# Reduced-mass scaling of exotic atoms and the mass ratio from the muonium 1S–2S interval

## Statement

**Model.** Two distinguishable, stable point particles have masses $m$ and $M$ and charges $-e$ and $+Ze$, with $Z>0$. They move nonrelativistically and interact through the instantaneous Coulomb potential, without spin-dependent forces or external fields:

$$H=\frac{\mathbf p_1^2}{2m}+\frac{\mathbf p_2^2}{2M}-\frac{Z\alpha\hbar c}{|\mathbf r_1-\mathbf r_2|},\qquad \alpha=\frac{e^2}{4\pi\varepsilon_0\hbar c}. \tag{1}$$

Energies are taken at zero total momentum and exclude the rest energies. A bound state is a state of negative energy whose relative motion is normalisable.

**Levels and size.** The masses enter the bound states through the reduced mass $m_r=mM/(m+M)$:

$$E_n=-\frac{m_rc^2(Z\alpha)^2}{2n^2},\qquad a=\frac{\hbar}{m_rc\,Z\alpha},\qquad n=1,2,\dots \tag{2}$$

Level $n$ contains $n^2$ orbital states. The ground-state wave function is proportional to $e^{-r/a}$, where $r$ is the distance between the particles. With the electron mass $m_e$, the Rydberg constant $R_\infty=m_ec\alpha^2/(2h)$ and the Bohr radius $a_0=\hbar/(m_ec\alpha)$, Eq. (2) becomes the scaling law

$$E_n=-\frac{m_r}{m_e}\,\frac{Z^2hcR_\infty}{n^2},\qquad a=\frac{m_e}{m_r}\,\frac{a_0}{Z}. \tag{3}$$

**Mass ratio from muonium.** Muonium consists of an electron ($m=m_e$) and a positive muon (mass $M$, $Z=1$). Write $x=M/m$. The 1S–2S frequency $\nu=(E_2-E_1)/h$ and its inverse relation are

$$\nu=\frac{\nu_\infty}{1+m/M},\qquad x=\frac{\nu}{\nu_\infty-\nu},\qquad \nu_\infty=\tfrac34\,cR_\infty. \tag{4}$$

At fixed $R_\infty$, a frequency error $\delta\nu$ gives, to first order, the relative error

$$\frac{\delta x}{x}=\left(1+\frac Mm\right)\frac{\delta\nu}{\nu}. \tag{5}$$

## Numerical values

The muon is represented by a model particle with an assumed mass $m_\mu$ of 207 electron masses, so the muonium and muonic-hydrogen values below belong to that model. The proton is a point charge of mass $m_p$. All four systems have $Z=1$.

| System | $m$ | $M$ | $m_r/m_e$ | $E_1$ (eV) | $a$ (pm) | $E_2-E_1$ (eV) |
|---|---|---|---|---|---|---|
| Positronium | $m_e$ | $m_e$ | 0.5000 | −6.803 | 105.8 | 5.102 |
| Muonium (model) | $m_e$ | $m_\mu$ | 0.9952 | −13.54 | 53.17 | 10.16 |
| Hydrogen | $m_e$ | $m_p$ | 0.9995 | −13.60 | 52.95 | 10.20 |
| Muonic hydrogen (model) | $m_\mu$ | $m_p$ | 186.0 | −2531 | 0.2845 | 1898 |

**Positronium.** Equal masses give $m_r=m_e/2$. Hence $E_1=-hcR_\infty/2$, which is −6.80 eV, and $a=2a_0$. Each particle lies at distance $r/2$ from the centre of mass.

**Muonic hydrogen.** The K$\alpha$ transition is $2p\to1s$. Its level interval is $\tfrac38m_rc^2\alpha^2$, or 1.90 keV in the model, and $a$ is 284 fm. An infinitely heavy proton would give 2.11 keV. The motion of the proton lowers the interval by the fraction $m/(m+M)$, here 10.1 %.

**Muonium.** Equation (4) has $\nu_\infty$ equal to 2467.381 THz and gives 2455.5 THz for the assumed muon mass. For the inverse problem, take a made-up reading of 2455.50000 THz with an error of 10 MHz. It yields a mass ratio of 206.6663. The relative frequency error of 4.07 × 10⁻⁹ is multiplied by 207.7, so the mass ratio has a relative error of 8.46 × 10⁻⁷ and an absolute error of 1.7 × 10⁻⁴.

## First derivation: separation of coordinates and the radial series

Both derivations use units with $\hbar=c=1$, in which the potential is $-Z\alpha/r$.

### Removing the centre of mass

Define

$$\mathbf R=\frac{m\mathbf r_1+M\mathbf r_2}{m+M},\qquad \mathbf r=\mathbf r_1-\mathbf r_2,$$

with conjugate momenta $\mathbf P=-i\nabla_R$ and $\mathbf p=-i\nabla_r$. The chain rule gives

$$\mathbf p_1=\frac{m}{m+M}\mathbf P+\mathbf p,\qquad \mathbf p_2=\frac{M}{m+M}\mathbf P-\mathbf p.$$

In the kinetic energy the cross terms $\pm\mathbf P\cdot\mathbf p/(m+M)$ cancel, leaving

$$H=\frac{\mathbf P^2}{2(m+M)}+\frac{\mathbf p^2}{2m_r}-\frac{Z\alpha}{r}.$$

Set $\mathbf P=0$ and $\mathbf r=a\mathbf s$ with $a=1/(m_rZ\alpha)$. Since $1/(m_ra^2)=Z\alpha/a=m_r(Z\alpha)^2$,

$$H=m_r(Z\alpha)^2\left(-\tfrac12\nabla_s^2-\frac1s\right). \tag{6}$$

The operator in parentheses contains no parameter. Every energy therefore scales as $m_r(Z\alpha)^2$ and every length as $a$.

### Quantisation

Write the negative eigenvalue of that operator as $-1/(2\lambda^2)$ with $\lambda>0$. Put $\psi=Y_{lm_l}\,u/s$, where $Y_{lm_l}$ is a spherical harmonic, and introduce $\rho=2s/\lambda$. The radial equation is

$$\frac{d^2u}{d\rho^2}+\left[\frac{\lambda}{\rho}-\frac14-\frac{l(l+1)}{\rho^2}\right]u=0.$$

Near the origin its solutions behave as $\rho^{l+1}$ and $\rho^{-l}$. Requiring $\psi$ to be finite selects the first. Substituting $u=\rho^{l+1}e^{-\rho/2}w(\rho)$ gives

$$\rho w''+(2l+2-\rho)w'+(\lambda-l-1)w=0.$$

For a power series $w=\sum_jc_j\rho^j$ this requires

$$\frac{c_{j+1}}{c_j}=\frac{j+l+1-\lambda}{(j+1)(j+2l+2)}. \tag{7}$$

Suppose the series does not terminate. Then $(j+1)c_{j+1}/c_j\to1$, so beyond some index the coefficients have one sign and their ratio exceeds $3/[4(j+1)]$. Comparison with the exponential series shows that $|w|$ grows at least as fast as a multiple of $e^{3\rho/4}$, and $u$ cannot be normalised.

The series must therefore end at some index $j=n_r\ge0$. By Eq. (7), $\lambda=n_r+l+1$ is then a positive integer $n$, and Eq. (6) gives $E_n=-m_r(Z\alpha)^2/(2n^2)$. For given $n$ the allowed values $l=0,\dots,n-1$ supply $\sum_l(2l+1)=n^2$ states. For $n=1$ the function $w$ is constant and $\rho=2r/a$, so $\psi\propto e^{-r/a}$. Restoring $\hbar$ and $c$ gives Eq. (2).

### Inversion for the mass ratio

For muonium $m_r/m_e=x/(1+x)$. Equation (3) then gives

$$\nu=\left(1-\tfrac14\right)cR_\infty\frac{x}{1+x}=\nu_\infty\frac{x}{1+x}.$$

This function increases monotonically from $0$ to $\nu_\infty$, so each frequency in that range determines one mass ratio, the one in Eq. (4).

The inversion rests on the dependence of the interval $h\nu=E_2-E_1$ on $M$ through the reduced mass, plotted here at $Z=1$ for $m=m_e$ and for the model muon with $m=207\,m_e$. The points mark positronium, muonium and hydrogen from left to right on the lower curve, and muonic hydrogen on the upper one. Each curve rises in proportion to $M$ for $M\ll m$ and levels off for $M\gg m$; muonium lies far out on the flat part, where a small relative change in frequency corresponds to a much larger one in the mass ratio.

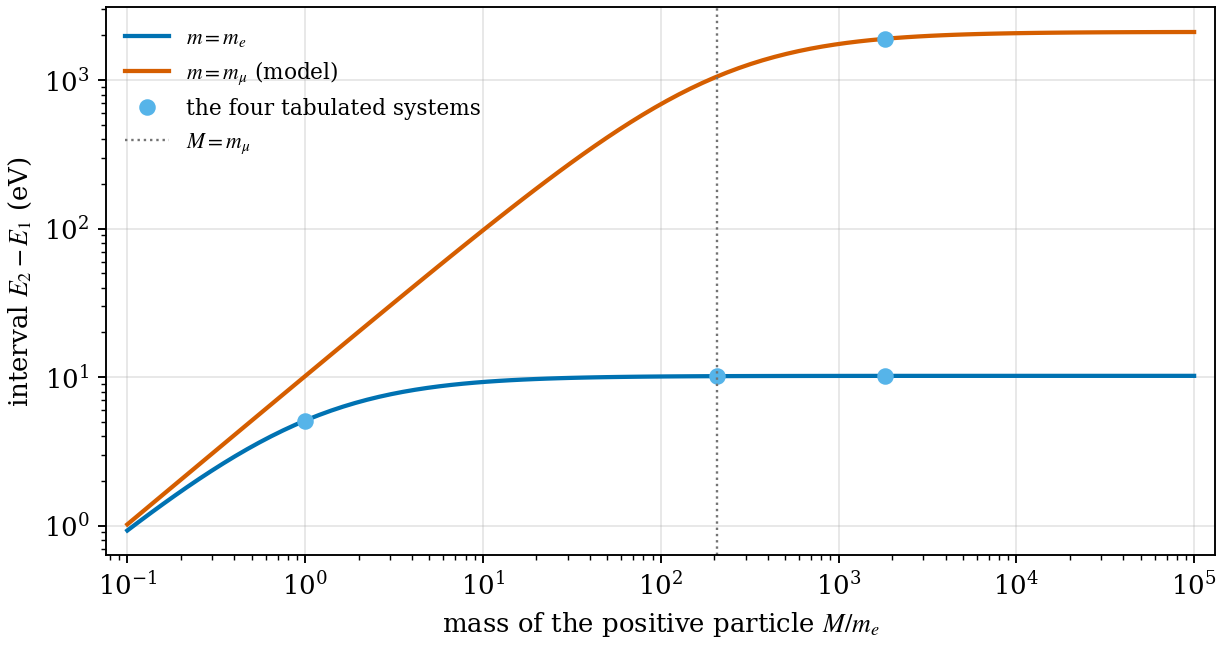

Replace $\nu$ by $\nu(1+\eta)$ with $\eta=\delta\nu/\nu$. Because $\nu_\infty-\nu=\nu/x$, the inferred ratio becomes $x(1+\eta)/(1-x\eta)$. Its relative change is

$$\frac{\delta x}{x}=\frac{(1+x)\,\eta}{1-x\eta}, \tag{8}$$

which reduces to Eq. (5) for $x|\eta|\ll1$.

## Second derivation: the Coulomb ladder and Fock's sphere

### The bound-state pole

The Feynman rules of the model assign to the particle of mass $m$ the propagator

$$S_m(\omega,\mathbf k)=\frac{i}{\omega-k^2/(2m)+i0},$$

and likewise $S_M$ to its partner. A Coulomb photon that carries momentum $\mathbf q$ from one particle to the other contributes $-iV(\mathbf q)$, with $V(\mathbf q)=-4\pi Z\alpha/q^2$.

Both propagators vanish for negative time intervals and the exchange is instantaneous. The two particles therefore meet the exchanges in the same order, crossed graphs vanish, and the scattering amplitude is the sum of the ladder graphs.

That sum equals one exchange plus one exchange attached, through two propagators, to the sum itself. A bound state is a pole of the sum in the total energy $E$. The single exchange has no such pole, so the residue, regarded as a function $\Gamma$ of the outgoing momentum, obeys the homogeneous equation

$$\Gamma(\mathbf p)=\int\frac{d^3k}{(2\pi)^3}\int\frac{d\omega}{2\pi}\,[-iV(\mathbf p-\mathbf k)]\,S_m(\omega,\mathbf k)\,S_M(E-\omega,-\mathbf k)\,\Gamma(\mathbf k).$$

Here the total momentum is zero, and $\Gamma$ is independent of $\omega$ because $V$ is. Closing the $\omega$ contour in the lower half-plane picks up the pole of $S_m$:

$$\int\frac{d\omega}{2\pi}\,S_mS_M=\frac{i}{E-k^2/(2m)-k^2/(2M)}=\frac{i}{E-k^2/(2m_r)}. \tag{9}$$

The reduced mass thus arises from the sum of the two pole energies. Define $\phi(\mathbf p)=\Gamma(\mathbf p)/[E-p^2/(2m_r)]$ and put $E=-\kappa^2/(2m_r)$ with $\kappa>0$. The homogeneous equation becomes

$$(p^2+\kappa^2)\,\phi(\mathbf p)=\frac{m_rZ\alpha}{\pi^2}\int\frac{\phi(\mathbf k)\,d^3k}{|\mathbf p-\mathbf k|^2}. \tag{10}$$

### Projection onto a sphere

Map momentum space onto the unit sphere in four dimensions by

$$\xi=\frac{(2\kappa\mathbf p,\ \kappa^2-p^2)}{\kappa^2+p^2},$$

and let $\xi'$ be the image of $\mathbf k$. Evaluating $|\xi-\xi'|^2=2-2\,\xi\cdot\xi'$ gives

$$|\xi-\xi'|^2=\frac{4\kappa^2|\mathbf p-\mathbf k|^2}{(p^2+\kappa^2)(k^2+\kappa^2)}.$$

For neighbouring points this shows that lengths are multiplied by $2\kappa/(k^2+\kappa^2)$. The surface element is therefore $d\Omega'=[2\kappa/(k^2+\kappa^2)]^3d^3k$, and the total area is $2\pi^2$. With $\Psi(\xi)=(p^2+\kappa^2)^2\phi(\mathbf p)$, Eq. (10) turns into

$$\Psi=\frac{m_rZ\alpha}{\kappa}\,K\Psi,\qquad (K\Psi)(\xi)=\frac{1}{2\pi^2}\int\frac{\Psi(\xi')\,d\Omega'}{|\xi-\xi'|^2}. \tag{11}$$

The norms are related by

$$|\Psi|^2d\Omega=8\kappa^3(p^2+\kappa^2)\,|\phi|^2d^3p, \tag{12}$$

so states with finite norm and finite kinetic energy correspond to square-integrable $\Psi$.

### Eigenvalues of the kernel

Let $Y$ be the restriction to the sphere of a homogeneous harmonic polynomial of degree $N$ in four variables. Extend $KY$ to a function $\Phi(y)$ by replacing $\xi$ in the integral with an arbitrary point $y$ of radius $t=|y|$. In four dimensions $\nabla^2|y|^{-2}=-4\pi^2\delta^4(y)$, so

$$\nabla^2\Phi=-2\,Y\,\delta(t-1).$$

The solution that is continuous, regular at the origin and zero at infinity is $Ct^NY$ inside the sphere and $Ct^{-N-2}Y$ outside. Its radial derivative jumps by $-(2N+2)CY$, which must equal $-2Y$. Hence $C=1/(N+1)$ and

$$KY=\frac{Y}{n},\qquad n=N+1.$$

These harmonics are complete on the sphere, so $K$ has no further eigenvalues. Equation (11) then requires

$$\kappa_n=\frac{m_rZ\alpha}{n},\qquad E_n=-\frac{\kappa_n^2}{2m_r}=-\frac{m_r(Z\alpha)^2}{2n^2}.$$

The Laplacian maps the homogeneous polynomials of degree $N$ onto those of degree $N-2$. The number of harmonic ones is therefore $\binom{N+3}{3}-\binom{N+1}{3}=n^2$.

For $n=1$, $\Psi$ is constant and $\phi\propto(p^2+\kappa_1^2)^{-2}$. The Fourier integral

$$\int d^3r\,e^{-i\mathbf p\cdot\mathbf r}e^{-\kappa r}=\frac{8\pi\kappa}{(p^2+\kappa^2)^2}$$

identifies this state as $e^{-r/a}$ with $a=1/\kappa_1$, which completes Eq. (2). With $Z=1$, $m=m_e$ and ordinary units, $E_2-E_1=\tfrac38m_rc^2\alpha^2=h\nu_\infty/(1+m/M)$, which is Eq. (4).

### Mass sensitivity from the kinetic energy

Every $\Psi$ of level $n$ has parity $(-1)^N$ under $\xi\to-\xi$. Thus $|\Psi|^2$ is even and $\int\xi_4|\Psi|^2d\Omega=0$, where $\xi_4$ is the last component of $\xi$. By Eq. (12) this means

$$\int(\kappa_n^2-p^2)\,|\phi|^2d^3p=0,\qquad \langle p^2\rangle=\kappa_n^2.$$

Equation (10) is equivalent to the Hermitian eigenvalue problem for $p^2/(2m)+p^2/(2M)+V$. The Hellmann–Feynman theorem, applied at fixed $m$ and $Z\alpha$, gives

$$M\frac{\partial E_n}{\partial M}=-\frac{\langle p^2\rangle}{2M}=\frac{m_r}{M}E_n=\frac{E_n}{1+M/m}.$$

The factor is the same for every level, so $\delta\nu/\nu=(\delta x/x)/(1+x)$ to first order, which is Eq. (5). The amplification $1+x$ is the reciprocal of the muon's share of the kinetic energy in muonium.

Exchanging the roles of the masses gives the factor $1+m/M$ for a determination of $m$ at fixed $M$. For the muon mass inferred from the K$\alpha$ interval of model muonic hydrogen, this factor is 1.11.

## What each route assumes

**Shared premises.** Both routes describe the model of Eq. (1): constant masses, kinetic energies quadratic in momentum, point charges and an instantaneous, spin-independent interaction. Their agreement checks the solution of this model.

**The coordinate route** uses translation invariance to separate the centre of mass and rotational invariance to separate the angles. The scaling in Eq. (6) rests on the potential being homogeneous of degree $-1$ in $r$. Quantisation follows from finiteness at the origin together with normalisability. The error formula (8) holds for finite errors as long as the shifted frequency stays between $0$ and $\nu_\infty$.

**The ladder route** identifies bound states with poles of the scattering amplitude. It needs retarded propagators with a single pole and a frequency-independent exchange to remove the crossed graphs and obtain Eq. (9). The projection onto the sphere rests on the $1/q^2$ form of the exchange. Finite norm, finite kinetic energy and the completeness of the harmonics take the place of the radial boundary conditions. The Hellmann–Feynman step gives the sensitivity to first order.

**The mass determination** treats $R_\infty$ as known. Since $x$ is a function of $\nu/\nu_\infty$, an error in $R_\infty$ replaces $\delta\nu/\nu$ in Eq. (5) by $\delta\nu/\nu-\delta R_\infty/R_\infty$. If an interval inserted into Eq. (4) contains a contribution $\Delta$ that Eq. (1) lacks, the inferred ratio is displaced according to Eq. (8) with $\eta=\Delta/\nu$. Equation (5) therefore gives the accuracy of the mass ratio when $\delta\nu$ includes both the error of the reading and the error with which such contributions have been subtracted.